\textbf{Lecturer:} Take a model 10~nm Al$_2$O$_3$ layer on InGaAs. Its traps have uniform volume density $N_t$ and are empty at $t=0$. At constant bias each captures one electron, without emission, with time constant $\tau(x)=\tau_0e^{2\kappa x}$ at distance $x$ from the interface, whatever its neighbours hold. These readings are made for the exercise and rounded:
\begin{itemize}
\item filled density per area $n_1=$ 3.34 × 10¹²~cm$^{-2}$ at $t_1=$ 0.001~s;
\item $n_2=$ 5.18 × 10¹²~cm$^{-2}$ at $t_2=$ 10~s;
\item distance $w=$ 0.31~nm between 90 and 10 percent filling at $t_2$.
\end{itemize}
The standard uncertainties are $\sigma_n=$ 2 × 10¹⁰~cm$^{-2}$ for each density and $\sigma_w=$ 0.01~nm, with independent errors. Find $\kappa$, $N_t$ and $\tau_0$.

\textbf{Student:} Easy. Everything with $\tau<t$ is full, the rest is empty, and two densities settle it.

\textbf{Lecturer:} First-order capture gives the filling $f=1-e^{-t/\tau(x)}$, which is no step. With $u=t/\tau(x)$, $dx=-du/(2\kappa u)$, a thick layer holds
\begin{equation}
n(t)=\frac{N_t}{2\kappa}\int_0^{t/\tau_0}\frac{1-e^{-u}}{u}\,du
=\frac{N_t}{2\kappa}\left[\ln\frac{t}{\tau_0}+\gamma+E_1\!\left(\frac{t}{\tau_0}\right)\right],
\end{equation}
where $\gamma$ is Euler's constant and $E_1(z)=\int_z^\infty e^{-u}du/u$. Both sides have the same derivative in $t$, and both vanish as $t\to0$ because $E_1(z)\to-\gamma-\ln z$.

\textbf{Student:} Then fit $N_t$ and $\kappa$ to the densities.

\textbf{Lecturer:} You can't: they enter only as $S=N_t/2\kappa$. The width separates them. Filling is 90 percent at $u=\ln10$ and 10 percent at $u=\ln(10/9)$, so with both depths inside the layer
\begin{equation}
w=\frac{1}{2\kappa}\ln\frac{\ln10}{\ln(10/9)},
\end{equation}
which is 1.54$/\kappa$, independent of time. Dropping $E_1$ for $t_1\gg\tau_0$, we get
\begin{equation}
S=\frac{n_2-n_1}{\ln(t_2/t_1)},\qquad N_t=2\kappa S,\qquad
\ln\frac{\tau_0}{t_2}=\gamma-\frac{n_2}{S}.
\end{equation}
Hence $\kappa=$ 4.97~nm$^{-1}$, $N_t=$ 1.99 × 10¹⁹~cm$^{-3}$ and $\tau_0=$ 9.8 × 10⁻¹¹~s.

\textbf{Student:} You assumed a thick layer and late times. That's circular.

\textbf{Lecturer:} So check. The 90 and 10 percent depths at $t_2$ come out at 2.46 and 2.77~nm, inside the layer. Integrating $N_tf$ over the finite thickness, with nothing dropped, returns both densities within a relative error of $10^{-6}$.

First-order filling falls smoothly with depth, where your step would drop at once from full to empty. The curves show $f$ against $x$ at $t_1$ and $t_2$, and the vertical lines mark the step's edges $\tau(x)=t$, all with the $\kappa$ and $\tau_0$ just found. Between the two times the front moves 0.93~nm deeper and keeps its shape.

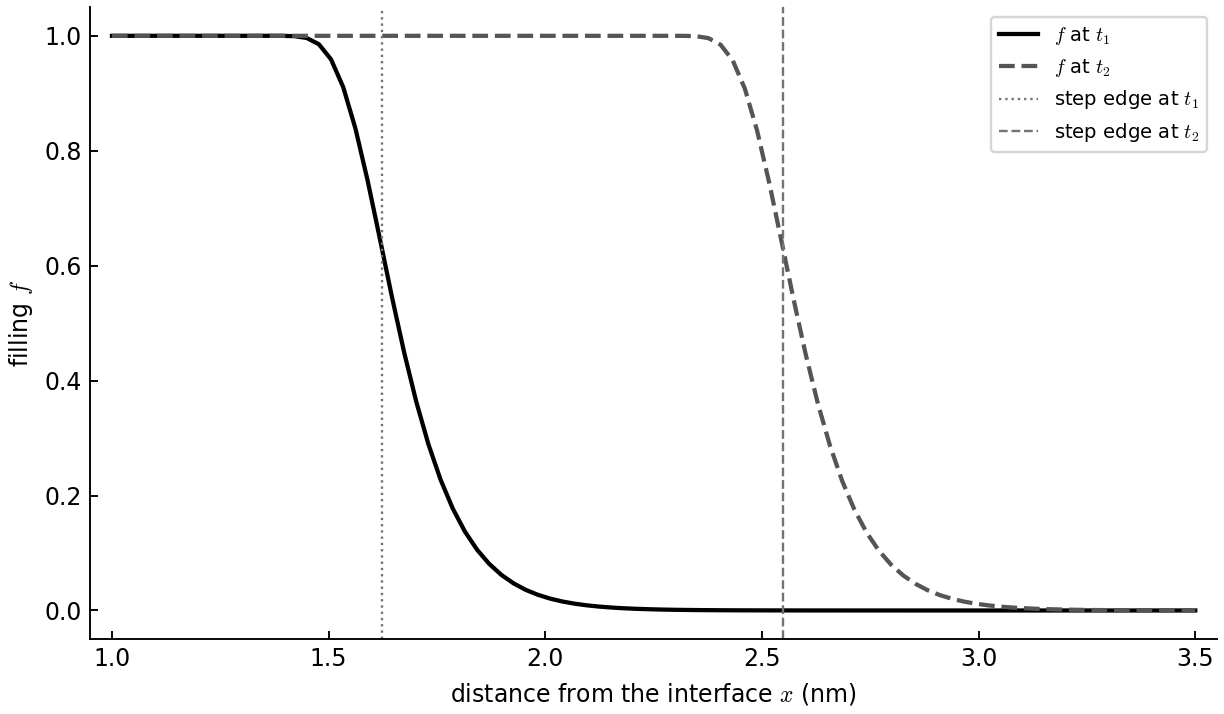

\textbf{Student:} And the errors?

\textbf{Lecturer:} To first order, $\sigma_\kappa/\kappa=\sigma_w/w$, and
\begin{equation}
\left(\frac{\sigma_{N_t}}{N_t}\right)^2=\left(\frac{\sigma_w}{w}\right)^2+\frac{2\sigma_n^2}{(n_2-n_1)^2}.
\end{equation}
That is 3.2 percent for $\kappa$ and 3.6 percent for $N_t$. For $\tau_0$, differentiate $n_2/S$:
\begin{equation}
d\ln\tau_0=\ln\frac{t_2}{t_1}\,\frac{n_1\,dn_2-n_2\,dn_1}{(n_2-n_1)^2},\qquad
\sigma_{\ln\tau_0}=\ln\frac{t_2}{t_1}\,\frac{\sigma_n\sqrt{n_1^2+n_2^2}}{(n_2-n_1)^2}.
\end{equation}
This gives $\sigma_{\ln\tau_0}=$ 0.34, so one standard uncertainty multiplies or divides $\tau_0$ by 1.4.

\textbf{Student:} With that much slack, my step would have done.

\textbf{Lecturer:} Your step omits $\gamma$. It leaves $S$ alone but makes $\tau_0$ too small by the factor $e^\gamma=$ 1.78, which exceeds the factor from the data errors.